# Reduction criterion for a binary oxide on silicon

**Conventions**

- $G_f(\mathrm X)$ is the Gibbs free energy, per formula unit, of forming X at temperature $T$ from the pure elements in their reference phases. For oxygen the reference is ideal-gas O$_2$ at the standard pressure $p^\circ$. Hence $G_f=0$ for M, Si and O$_2$.
- $k$ is Boltzmann's constant, and $\mu$ is a chemical potential per atom, molecule or formula unit.
- Condensed phases are pure and of fixed composition unless a problem says otherwise. Their chemical potentials are taken as independent of pressure. Interface energy and strain energy are omitted.
- Free energies per oxygen atom, and their difference:

$$g_M=\frac{G_f(\mathrm{MO}_x)}{x},\qquad g_S=\frac{G_f(\mathrm{SiO_2})}{2},\qquad \delta=g_S-g_M .$$

- An oxide *resists* a reaction if the unreacted state is the unique minimum of $G$ along that reaction at fixed $T$ and pressure. This is a statement about equilibrium, not about rates.

## Problem 1. Balance

Silicon reduces MO$_x$ to the metal M, and SiO$_2$ is the by-product. Find the coefficients per formula unit of MO$_x$.

**Solution.** Write

$$\mathrm{MO}_x+a\,\mathrm{Si}\to b\,\mathrm M+c\,\mathrm{SiO_2}.$$

Conservation of each element gives

- M: $b=1$,
- O: $2c=x$,
- Si: $a=c$.

Therefore

$$\mathrm{MO}_x+\frac x2\,\mathrm{Si}\to \mathrm M+\frac x2\,\mathrm{SiO_2}. \tag{1}$$

An oxide written M$_m$O$_n$ has $x=n/m$ and $G_f(\mathrm{MO}_x)=G_f(\mathrm M_m\mathrm O_n)/m$. Hence $g_M=G_f(\mathrm M_m\mathrm O_n)/n$: the value per oxygen atom does not depend on how the formula is scaled.

## Problem 2. Free energy of the reaction

Express the free energy $\Delta G$ of reaction (1) through $\delta$. Show that the chemical potential of O$_2$ drops out.

**Solution.** By the definition of $G_f$, with the elements in their reference states,

$$\mu_{\mathrm{MO}_x}=\mu_M+\frac x2\mu_{\mathrm O_2}+G_f(\mathrm{MO}_x),$$

$$\mu_{\mathrm{SiO_2}}=\mu_{\mathrm{Si}}+\mu_{\mathrm O_2}+G_f(\mathrm{SiO_2}).$$

Products minus reactants:

$$\Delta G=\mu_M+\frac x2\mu_{\mathrm{SiO_2}}-\mu_{\mathrm{MO}_x}-\frac x2\mu_{\mathrm{Si}} .$$

On insertion, $\mu_M$ and $\mu_{\mathrm{Si}}$ cancel. The two terms $\frac x2\mu_{\mathrm O_2}$ cancel as well, because (1) moves oxygen from one solid to another and releases none. What remains is

$$\Delta G=\frac x2G_f(\mathrm{SiO_2})-G_f(\mathrm{MO}_x)=x\,(g_S-g_M)=x\,\delta. \tag{2}$$

So $\delta$ is the reaction free energy per transferred oxygen atom. For one formula unit M$_m$O$_n$ the reaction free energy is $m\,x\,\delta=n\,\delta$.

## Problem 3. The criterion

A closed system starts with $n_0$ formula units of MO$_x$ and $s_0$ atoms of Si. Find the state of lowest $G$ along reaction (1), and from it the condition for the oxide to resist reduction.

**Solution.** Let $\xi$ formula units of oxide have reacted. The amounts are

| phase | amount |
|---|---|
| MO$_x$ | $n_0-\xi$ |
| Si | $s_0-x\xi/2$ |
| M | $\xi$ |
| SiO$_2$ | $x\xi/2$ |

No amount may be negative, so $0\le\xi\le\xi_{\max}=\min(n_0,\,2s_0/x)$. Pure phases have chemical potentials that do not depend on the amounts. Summing amount times chemical potential and using (2),

$$G(\xi)=G(0)+\xi\,x\,\delta .$$

This is linear in $\xi$, so its slope decides:

- $\delta>0$: the minimum is at $\xi=0$. The oxide resists reduction.
- $\delta<0$: the minimum is at $\xi=\xi_{\max}$. Reduction runs until the oxide or the silicon is used up.
- $\delta=0$: $G$ is flat, and all four phases coexist.

The oxide therefore resists reduction to pure M if and only if

$$\boxed{\frac{G_f(\mathrm{MO}_x)}{x}<\frac{G_f(\mathrm{SiO_2})}{2}} \tag{3}$$

Both sides are taken at the same temperature.

## Problem 4. The same criterion as an oxygen pressure

Find the O$_2$ pressure $p_M$ at which M and MO$_x$ coexist, and the pressure $p_S$ at which Si and SiO$_2$ coexist. Restate (3) in terms of them.

**Solution.** An ideal gas has volume $kT/p$ per molecule. Integrating $d\mu=(kT/p)\,dp$ from $p^\circ$ gives

$$\mu_{\mathrm O_2}(p)=\mu_{\mathrm O_2}(p^\circ)+kT\ln\frac p{p^\circ}.$$

The oxidation $\mathrm M+\frac x2\mathrm O_2\to\mathrm{MO}_x$ at pressure $p$ has the free energy $G_f(\mathrm{MO}_x)-\frac x2kT\ln(p/p^\circ)$. Setting it to zero, and doing the same for silicon,

$$\ln\frac{p_M}{p^\circ}=\frac{2g_M}{kT},\qquad \ln\frac{p_S}{p^\circ}=\frac{2g_S}{kT}.$$

Subtracting,

$$\frac{p_M}{p_S}=e^{-2\delta/kT}. \tag{4}$$

Criterion (3) is thus equivalent to $p_M<p_S$. If instead $p_M>p_S$, any O$_2$ pressure between the two lets MO$_x$ lose oxygen while Si takes it up. The two steps add up to reaction (1).

## Problem 5. Metal that dissolves

The released metal now enters a further phase, in which its chemical potential is $\mu_M+kT\ln a$, with the activity $a$ referred to pure M. MO$_x$, Si and SiO$_2$ remain present as pure phases.

(a) Find $a$ at equilibrium.
(b) Evaluate it at 900 K for a model dioxide ($x=2$) with an assumed $\delta=$ 0.1 eV.

**Solution.** (a) The product M in (1) gains the term $kT\ln a$. Equilibrium requires $x\delta+kT\ln a=0$, so

$$a=e^{-x\delta/kT}. \tag{5}$$

Criterion (3) is the statement $a<1$: the contact then supplies metal at an activity too low for pure M to precipitate.

As a case, let $N$ atoms of an inert host form an ideal solution with $N_M$ atoms of M. The part of $G$ that varies with $N_M$ is

$$N_M\,x\delta+kT\left[N_M\ln\frac{N_M}{N+N_M}+N\ln\frac{N}{N+N_M}\right].$$

Its derivative with respect to $N_M$ is $x\delta+kT\ln\frac{N_M}{N+N_M}$. The minimum lies at the mole fraction $N_M/(N+N_M)=e^{-x\delta/kT}$, in agreement with (5), since $a$ equals the mole fraction in an ideal solution.

(b) The model dioxide satisfies (3), and (5) gives $a=$ 0.0759. The criterion excludes pure M as a product. It does not exclude dissolved M.

## Problem 6. Necessary, not sufficient

Silicon can also bind the metal in a silicide MSi$_y$.

(a) Find the condition for MO$_x$ to resist this route.
(b) Show by a model case that (3) does not ensure a stable contact.

**Solution.** (a) The balanced reaction is

$$\mathrm{MO}_x+\left(\frac x2+y\right)\mathrm{Si}\to\mathrm{MSi}_y+\frac x2\,\mathrm{SiO_2}.$$

It is reaction (1) followed by $\mathrm M+y\,\mathrm{Si}\to\mathrm{MSi}_y$. Free energies of successive reactions add:

$$\Delta G_{\rm sil}=x\,\delta+G_f(\mathrm{MSi}_y). \tag{6}$$

The argument of Problem 3 applies with this slope, so the oxide resists the silicide route if and only if $x\delta+G_f(\mathrm{MSi}_y)>0$. For $G_f(\mathrm{MSi}_y)<0$ this is stricter than (3), and it leaves a window

$$0<x\,\delta<-G_f(\mathrm{MSi}_y)$$

in which (3) holds and the contact still reacts.

(b) Give the model dioxide of Problem 5 a silicide with an assumed $G_f=$ −0.6 eV. Then

- reduction to the metal: $\Delta G=$ 0.200 eV, which is positive;
- silicide formation: $\Delta G_{\rm sil}=$ −0.400 eV, which is negative.

The oxide passes (3), yet its contact with silicon is unstable. Activities say the same. The silicide forms once $a$ exceeds $e^{G_f(\mathrm{MSi}_y)/kT}=$ 4.37 × 10⁻⁴, and the contact supplies $a=$ 0.0759.

This comparison of activities is plotted against $\delta$ for a dioxide at 900 K, with the silicide's $G_f$ held at −0.6 eV. The activity (5) supplied by the contact falls below the threshold for pure M at $\delta=0$, but below that for the silicide only at $\delta=$ 0.3 eV. Between these two crossings lies the window in which (3) holds and the contact still reacts, and the model dioxide falls inside it.

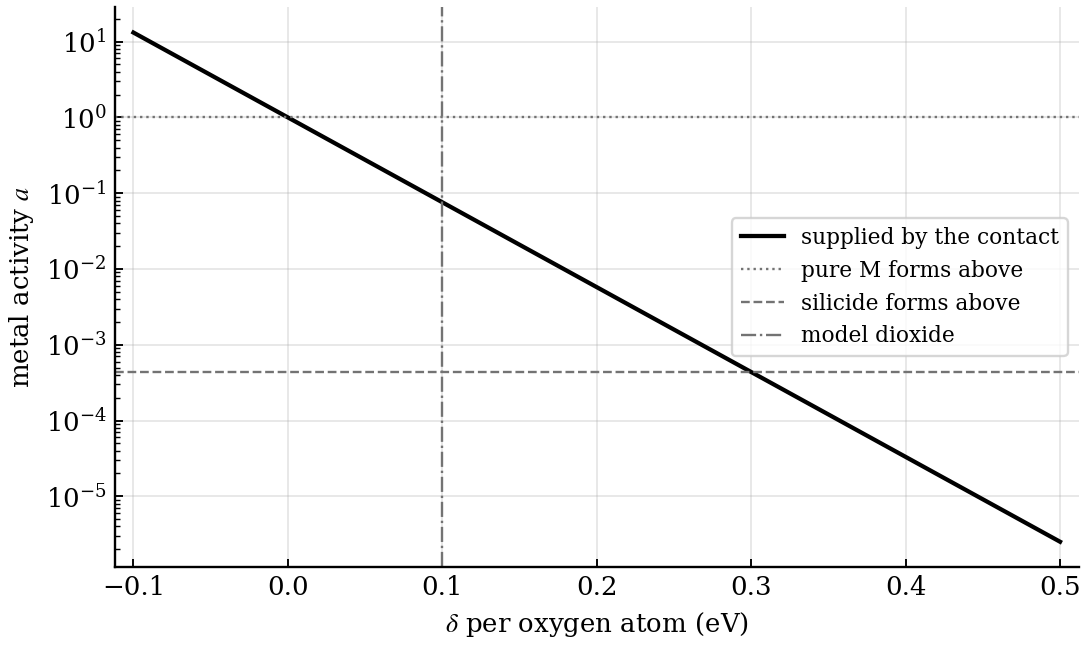

Criterion (3) remains necessary for a stable contact in the sense defined above: for $\delta<0$ reaction (1) lowers $G$, and for $\delta=0$ the unreacted state is not the unique minimum.

## Problem 7. A pentoxide on silicon at 900 K

(a) Write reaction (1) and criterion (3) for Ta$_2$O$_5$ on Si.
(b) Evaluate the criterion at 900 K for a model pentoxide M$_2$O$_5$ of the same stoichiometry, with the assumed formation data below. Here $G_f=H_f-TS_f$, and $H_f$ and $S_f$ are the formation enthalpy and entropy at 900 K.
(c) By how much may the data err before the verdict changes?
(d) Include a disilicide MSi$_2$ with an assumed $G_f=$ −1.2 eV.
(e) A model film of M$_2$O$_5$, 3 nm thick, reacts completely on excess silicon. Find the SiO$_2$ thickness and the silicon thickness consumed. Assumed volumes per formula unit are 0.09 nm³ for M$_2$O$_5$, 0.045 nm³ for SiO$_2$ and 0.02 nm³ for Si. The layers are uniform and keep their area.

| model phase | assumed $H_f$ (eV) | assumed $S_f$ (meV/K) |
|---|---|---|
| M$_2$O$_5$ | −21.2 | −4.4 |
| SiO$_2$ | −9.4 | −1.8 |

**Solution.** (a) With $x=5/2$, and multiplied by 4 to clear fractions, (1) becomes

$$2\,\mathrm{Ta_2O_5}+5\,\mathrm{Si}\to4\,\mathrm{Ta}+5\,\mathrm{SiO_2}.$$

Ta$_2$O$_5$ resists it if and only if

$$\frac{G_f(\mathrm{Ta_2O_5})}5<\frac{G_f(\mathrm{SiO_2})}2 .$$

(b) For the model pair:

| model phase | $G_f$ (eV) | per O atom (eV) |
|---|---|---|
| M$_2$O$_5$ | −17.2 | $g_M=$ −3.45 |
| SiO$_2$ | −7.78 | $g_S=$ −3.89 |

The difference is $\delta=$ −0.442 eV per oxygen atom, or $5\delta=$ −2.21 eV per M$_2$O$_5$. It is negative, so **the model pentoxide fails the criterion, and silicon reduces it to the metal**.

The normalisation matters. Per formula unit, and also per metal atom (−8.62 eV), the pentoxide has the more negative formation free energy. Either comparison with $G_f(\mathrm{SiO_2})$ would suggest stability. The oxygen balance demands the comparison per oxygen atom, which reverses the order.

By (4) the pressure ratio is $p_M/p_S=$ 8.92 × 10⁴. The model pentoxide coexists with its metal at a higher O$_2$ pressure than SiO$_2$ does with silicon, which is the same verdict.

(c) If $g_M$ and $g_S$ are each wrong by at most $\epsilon$, then $\delta$ is wrong by at most $2\epsilon$. The sign is secure for $\epsilon<|\delta|/2=$ 0.221 eV per oxygen atom. With $g_S$ held fixed, the pentoxide would pass if its $G_f$ were below $5g_S=$ −19.4 eV.

(d) One M$_2$O$_5$ yields two MSi$_2$. By (6), the free energy per M$_2$O$_5$ is

$$5\,\delta+2\,G_f(\mathrm{MSi_2})=$$ −4.61 eV.

Per M$_2$O$_5$ reacted, the silicide route lowers $G$ further than reduction to the metal does.

(e) On either route all oxygen ends in SiO$_2$, so each M$_2$O$_5$ gives $5/2$ SiO$_2$. With film thickness $d$ and volumes $v$ per formula unit,

$$d_{\mathrm{SiO_2}}=\frac52\,\frac{v_{\mathrm{SiO_2}}}{v_{\mathrm{M_2O_5}}}\,d ,$$

which is 3.75 nm. Reduction to the metal takes $5/2$ Si per M$_2$O$_5$ and consumes 1.67 nm of silicon. The disilicide route takes $5/2+4=13/2$ Si and consumes 4.33 nm.

These numbers belong to the model with its assumed data. For Ta$_2$O$_5$ itself, the inequality in (a) decides once both formation free energies at 900 K are inserted.